\textbf{Question.} In the spherical Gaussian overlap approximation of the effective fragment potential, two localised orbitals $i$ and $j$, with centres a distance $R$ apart and overlap integral $S$, are assigned the exchange integral and the charge penetration term
\begin{equation*}
(ij|ij)=2\sqrt{\frac{-2\ln|S|}{\pi}}\,\frac{S^2}{R},
\qquad
(ii|jj)-\frac1R\simeq-\frac{S^2}{R\sqrt{-2\pi\ln|S|}}
\end{equation*}
in atomic units, the second at large $R$. How do these follow from modelling the orbitals as $s$ Gaussians? Why does the logarithm of an overlap appear, once in the numerator and once in the denominator, and what does ``large $R$'' mean here? I would like to see every step, and numbers for two C--H bond orbitals in the methane dimer.

\bigskip

\textbf{Answer.} Both formulas follow from one integral, the Coulomb interaction of two spherical Gaussian charge clouds. The exchange integral is $S^2$ times its value at zero separation, and the penetration term is its deviation from $1/R$ at separation $R$. The logarithm enters when the Gaussian exponent is eliminated in favour of the overlap.

\subsection*{Conventions and premises}

I use atomic units, so lengths are in bohr, energies are in hartree, and two unit charges at distance $r$ have the energy $1/r$. The orbitals are real and normalised, their overlap is $S=\int\phi_i\phi_j\,d^3r$, and two-electron integrals are written in the chemists' notation,
\begin{equation}\label{eq:eri}
(ij|kl)=\iint\frac{\phi_i(\mathbf r_1)\phi_j(\mathbf r_1)\,\phi_k(\mathbf r_2)\phi_l(\mathbf r_2)}{|\mathbf r_1-\mathbf r_2|}\,d^3r_1\,d^3r_2 .
\end{equation}
The model has three premises.
\begin{enumerate}
\item Each localised orbital is replaced by one normalised $s$ Gaussian placed at its charge centroid. The centroids are $\mathbf A$ and $\mathbf B$, with $R=|\mathbf A-\mathbf B|>0$.
\item The two Gaussians of a pair have the same exponent $a>0$.
\item This exponent is chosen, pair by pair, so that the Gaussians have the same overlap $S$ as the orbitals they replace, with $0<|S|<1$.
\end{enumerate}
The model orbitals are therefore
\begin{equation}\label{eq:orb}
\phi_i=\left(\frac{2a}{\pi}\right)^{3/4}e^{-a|\mathbf r-\mathbf A|^2},
\qquad
\phi_j=\sigma\left(\frac{2a}{\pi}\right)^{3/4}e^{-a|\mathbf r-\mathbf B|^2},
\end{equation}
where $\sigma=\pm1$ is the sign of $S$. For a Gaussian cloud of unit charge and exponent $p>0$ I write
\begin{equation}\label{eq:g}
g_p(\mathbf r)=\left(\frac p\pi\right)^{3/2}e^{-pr^2},
\qquad \int g_p\,d^3r=1 ,
\end{equation}
the normalisation being the cube of $\int_{-\infty}^{\infty}e^{-pz^2}dz=\sqrt{\pi/p}$.

\subsection*{1. The product of two Gaussians}

Completing the square in $\mathbf r$ gives, for exponents $p$ and $q$,
\begin{equation}\label{eq:square}
p|\mathbf r-\mathbf A|^2+q|\mathbf r-\mathbf B|^2=(p+q)|\mathbf r-\mathbf P|^2+\mu|\mathbf A-\mathbf B|^2 ,
\end{equation}
with
\begin{equation*}
\mathbf P=\frac{p\mathbf A+q\mathbf B}{p+q},\qquad \mu=\frac{pq}{p+q}.
\end{equation*}
A product of two Gaussians is thus a single Gaussian centred at $\mathbf P$, multiplied by the constant $e^{-\mu|\mathbf A-\mathbf B|^2}$. Integrating that single Gaussian over space gives $[\pi/(p+q)]^{3/2}$. Together with the normalisation factors $(pq/\pi^2)^{3/2}$ this makes $(\mu/\pi)^{3/2}$, so that
\begin{equation}\label{eq:conv}
\int g_p(\mathbf r-\mathbf A)\,g_q(\mathbf r-\mathbf B)\,d^3r=g_\mu(\mathbf A-\mathbf B)
\end{equation}
for any two centres.

\subsection*{2. The overlap and the three densities}

Apply \eqref{eq:square} to the orbitals \eqref{eq:orb}. Here $p=q=a$, so $\mu=a/2$ and $\mathbf P$ is the midpoint of $\mathbf A$ and $\mathbf B$:
\begin{equation*}
\phi_i\phi_j=\sigma\,e^{-aR^2/2}\,g_{2a}(\mathbf r-\mathbf P).
\end{equation*}
Since $g_{2a}$ integrates to one, the overlap is
\begin{equation}\label{eq:S}
S=\sigma\,e^{-aR^2/2}.
\end{equation}
The three densities needed in \eqref{eq:eri} are then clouds of one and the same shape:
\begin{equation}\label{eq:dens}
\phi_i^2=g_{2a}(\mathbf r-\mathbf A),\qquad
\phi_j^2=g_{2a}(\mathbf r-\mathbf B),\qquad
\phi_i\phi_j=S\,g_{2a}(\mathbf r-\mathbf P).
\end{equation}

By premise 3, equation \eqref{eq:S} is to be solved for $a$. Taking the modulus removes $\sigma$, and for $0<|S|<1$ there is one positive solution. It is convenient to express it through the dimensionless distance $x=\sqrt a\,R$:
\begin{equation}\label{eq:x}
a=\frac{-2\ln|S|}{R^2},\qquad x=\sqrt{-2\ln|S|},\qquad e^{-x^2}=S^2 .
\end{equation}
The square root of the logarithm is therefore the separation of the orbitals measured in units of their width $1/\sqrt a$.

\subsection*{3. The potential of one Gaussian cloud}

Let $V_p(D)$ be the potential of $g_p$ at distance $D$ from its centre. By Gauss's law, a spherical shell of radius $s$ and charge $dQ$ contributes $dQ/D$ if $s<D$ and $dQ/s$ if $s>D$. Hence
\begin{equation}\label{eq:shell}
V_p(D)=\frac1D\int_0^D4\pi s^2g_p(s)\,ds+\int_D^\infty4\pi s\,g_p(s)\,ds .
\end{equation}
Define $\operatorname{erf}y=(2/\sqrt\pi)\int_0^ye^{-t^2}dt$ and $\operatorname{erfc}y=1-\operatorname{erf}y$. The function $s\,e^{-ps^2}$ has the antiderivative $-e^{-ps^2}/(2p)$, which gives the first integral by parts and the second directly:
\begin{align*}
\int_0^D4\pi s^2g_p\,ds&=\operatorname{erf}(\sqrt p\,D)-2\sqrt{\frac p\pi}\,D\,e^{-pD^2},\\
\int_D^\infty4\pi s\,g_p\,ds&=2\sqrt{\frac p\pi}\,e^{-pD^2}.
\end{align*}
The exponential terms cancel in \eqref{eq:shell}, leaving
\begin{equation}\label{eq:V}
V_p(D)=\frac{\operatorname{erf}(\sqrt p\,D)}{D},\qquad V_p(0)=2\sqrt{\frac p\pi}.
\end{equation}
The value at the centre is the limit $D\to0$, taken with $\operatorname{erf}y=2y/\sqrt\pi+O(y^3)$.

\subsection*{4. The interaction of two clouds}

Take two unit clouds of exponent $2a$, centred at $\mathbf C_1$ and $\mathbf C_2$, and put $\mathbf D=\mathbf C_1-\mathbf C_2$. Their Coulomb integral is
\begin{equation*}
J(D)=\iint\frac{g_{2a}(\mathbf r_1-\mathbf C_1)\,g_{2a}(\mathbf r_2-\mathbf C_2)}{|\mathbf r_1-\mathbf r_2|}\,d^3r_1\,d^3r_2 .
\end{equation*}
Replace $\mathbf r_2$ by the relative coordinate $\mathbf s=\mathbf r_1-\mathbf r_2$. The integrand is positive, so the order of integration may be chosen freely. At fixed $\mathbf s$, the integral over $\mathbf r_1$ has the form \eqref{eq:conv}, with centres $\mathbf C_1$ and $\mathbf C_2+\mathbf s$ and with $\mu=(2a)^2/(4a)=a$. What remains is the potential of the cloud $g_a$ at distance $D$ from its centre:
\begin{equation}\label{eq:J}
J(D)=\int\frac{g_a(\mathbf s-\mathbf D)}{s}\,d^3s=V_a(D)=\frac{\operatorname{erf}(\sqrt a\,D)}{D}.
\end{equation}
The exponent was doubled in passing from orbitals to densities and is halved again here, so the orbital exponent $a$ itself stands in the error function.

\subsection*{5. The exchange integral}

In $(ij|ij)$ both electrons carry the overlap density of \eqref{eq:dens}. The two clouds each have charge $S$ and are both centred at $\mathbf P$, so $D=0$ and
\begin{equation*}
(ij|ij)=S^2J(0)=2\sqrt{\frac a\pi}\,S^2=\frac{2x}{\sqrt\pi}\,\frac{S^2}{R}.
\end{equation*}
Inserting $x$ from \eqref{eq:x} gives the first formula,
\begin{equation}\label{eq:K}
\boxed{(ij|ij)=2\sqrt{\frac{-2\ln|S|}{\pi}}\;\frac{S^2}{R}}
\end{equation}
No expansion was made, so \eqref{eq:K} holds under premises 1--3 for every $R>0$ and $0<|S|<1$. The factor $1/R$ comes from writing the inverse width of the orbitals as $\sqrt a=x/R$, and the same step puts the logarithm in the numerator.

\subsection*{6. The penetration term}

In $(ii|jj)$ the clouds have unit charge and are centred at $\mathbf A$ and $\mathbf B$, so $(ii|jj)=J(R)$. Define the penetration term $\Delta$ as the difference from the interaction of two point charges at the centroids:
\begin{equation}\label{eq:Delta}
\Delta\equiv(ii|jj)-\frac1R=-\frac{\operatorname{erfc}x}{R}.
\end{equation}
It is negative because $\operatorname{erfc}x>0$: the interpenetrating clouds repel each other less than point charges would.

To find its form at large $x$, write $e^{-t^2}=(2t)^{-1}\cdot2t\,e^{-t^2}$ and integrate by parts:
\begin{equation*}
\frac{\sqrt\pi}{2}\operatorname{erfc}x=\int_x^\infty e^{-t^2}dt=\frac{e^{-x^2}}{2x}-\int_x^\infty\frac{e^{-t^2}}{2t^2}\,dt .
\end{equation*}
The last integral is positive. Since $1/t^2<t/x^3$ for $t>x$, it is smaller than
\begin{equation*}
\frac1{2x^3}\int_x^\infty t\,e^{-t^2}dt=\frac{e^{-x^2}}{4x^3}.
\end{equation*}
Dividing this bound by the leading term $e^{-x^2}/(2x)$ shows that, for every $x>0$,
\begin{equation}\label{eq:bound}
\operatorname{erfc}x=\frac{e^{-x^2}}{\sqrt\pi\,x}\,(1-\delta),\qquad 0<\delta<\frac1{2x^2}.
\end{equation}
Now substitute \eqref{eq:bound} in \eqref{eq:Delta} and use $e^{-x^2}=S^2$ and $\sqrt\pi\,x=\sqrt{-2\pi\ln|S|}$. The result is $\Delta=\Delta_\infty(1-\delta)$, with the second formula as its leading term:
\begin{equation}\label{eq:pen}
\boxed{(ii|jj)-\frac1R\simeq\Delta_\infty=-\frac{S^2}{R\sqrt{-2\pi\ln|S|}}}
\qquad 0<\delta<\frac1{-4\ln|S|}.
\end{equation}
The logarithm is in the denominator because the tail of the error function carries the factor $1/x$. ``Large $R$'' means $aR^2=-2\ln|S|\gg1$, which is a condition of small overlap. Under premises 1--3, $\Delta_\infty$ overestimates the magnitude of $\Delta$, by a fraction $\delta$ of $|\Delta_\infty|$ that tends to zero as $|S|\to0$.

Dividing \eqref{eq:pen} by \eqref{eq:K} removes both $S^2$ and $R$:
\begin{equation}\label{eq:ratio}
\frac{\Delta_\infty}{(ij|ij)}=-\frac1{2x^2}=\frac1{4\ln|S|}.
\end{equation}
At fixed $a$ the two quantities thus share the decay factor $S^2=e^{-aR^2}$, and their ratio falls as $1/R^2$.

\subsection*{7. The electrostatic energy of two neutral bonds}

To turn $\Delta$ into an interaction energy, add a fourth premise: each orbital holds two electrons and is neutralised by a point charge $+2$ at its centroid. The electrostatic energy between two such units consists of the repulsion of the point charges, two attractions between a point charge and a cloud of exponent $2a$, and the repulsion of the clouds. With \eqref{eq:V} and \eqref{eq:J},
\begin{equation}\label{eq:Eel}
E_{\rm el}=4\left[\frac1R-2V_{2a}(R)+J(R)\right]=\frac4R\left[2\operatorname{erfc}(\sqrt2\,x)-\operatorname{erfc}x\right].
\end{equation}
The point-charge terms have cancelled, so the whole of $E_{\rm el}$ is due to penetration. Applying \eqref{eq:bound} at the argument $\sqrt2\,x$ gives $2\operatorname{erfc}(\sqrt2\,x)<\sqrt2\,S^4/(\sqrt\pi\,x)$, and therefore
\begin{equation}\label{eq:eta}
E_{\rm el}=4\Delta_\infty(1-\delta-\eta),\qquad
0<\eta\equiv\frac{2\operatorname{erfc}(\sqrt2\,x)}{R\,|\Delta_\infty|}<\sqrt2\,S^2 .
\end{equation}
At small overlap the two neutral units consequently have a negative electrostatic energy, whose leading term is $4\Delta_\infty$.

\subsection*{Numerical illustration: two C--H bonds in a methane dimer}

Take a model dimer in which one C--H bond of each molecule points at the other along a common axis, C--H$\cdots$H--C. Assume a carbon--carbon distance of 4.5 \AA, a centroid of each bond orbital lying 0.75 \AA\ from its own carbon towards the hydrogen, and an overlap of magnitude $|S|=0.02$. These three values are assumed parameters, and the results below belong to this model.

The centroids are $R=3$ \AA\ apart, or 5.67 bohr. Equation \eqref{eq:x} gives $x=2.80$ and $a=0.243$ bohr$^{-2}$. The energies, converted from hartree to meV, are as follows.

\begin{center}
\begin{tabular}{llr}
\hline
Quantity & Equation & Value in meV\\
\hline
Exchange integral $(ij|ij)$ & \eqref{eq:K} & $6.06$\\
Penetration term $\Delta$ & \eqref{eq:Delta} & $-0.366$\\
Its large-distance form $\Delta_\infty$ & \eqref{eq:pen} & $-0.387$\\
Electrostatic energy $E_{\rm el}$ of the neutral bonds & \eqref{eq:Eel} & $-1.46$\\
\hline
\end{tabular}
\end{center}

The exchange integral is 15.6 times $|\Delta_\infty|$, which is the factor $-4\ln|S|$ required by \eqref{eq:ratio}. The penetration of the point charges into the clouds contributes the fraction $\eta=0.0549\,\%$ in \eqref{eq:eta}. The magnitude of $\Delta$ falls short of $|\Delta_\infty|$ by $\delta=5.44\,\%$, within the bound of $6.39\,\%$ set by \eqref{eq:pen}.

The error $\delta$ falls only logarithmically as the overlap decreases, approaching its bound $1/(-4\ln|S|)$ from below. Both curves depend on $|S|$ alone, so they hold for any $R$. Reducing the overlap from the dimer's 0.02 to 1 × 10⁻⁴ lowers $\delta$ only from 5.44 % to 2.52 %.

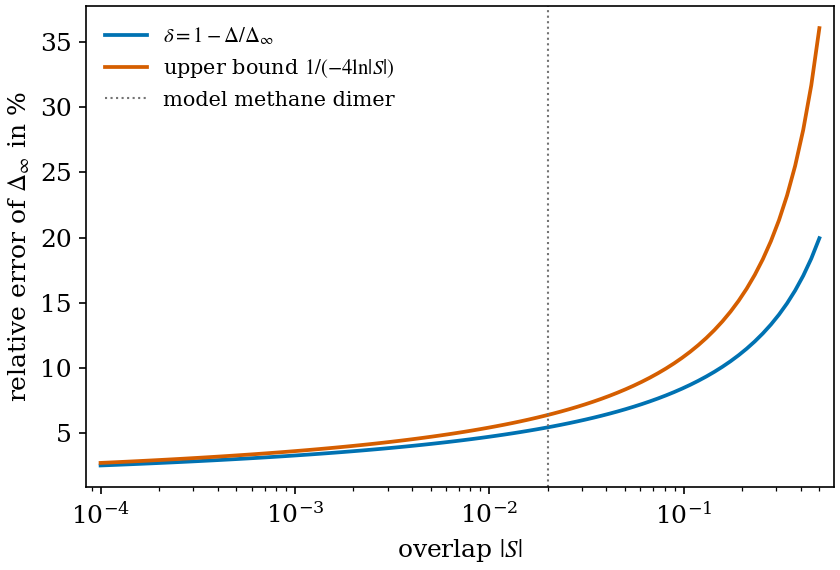

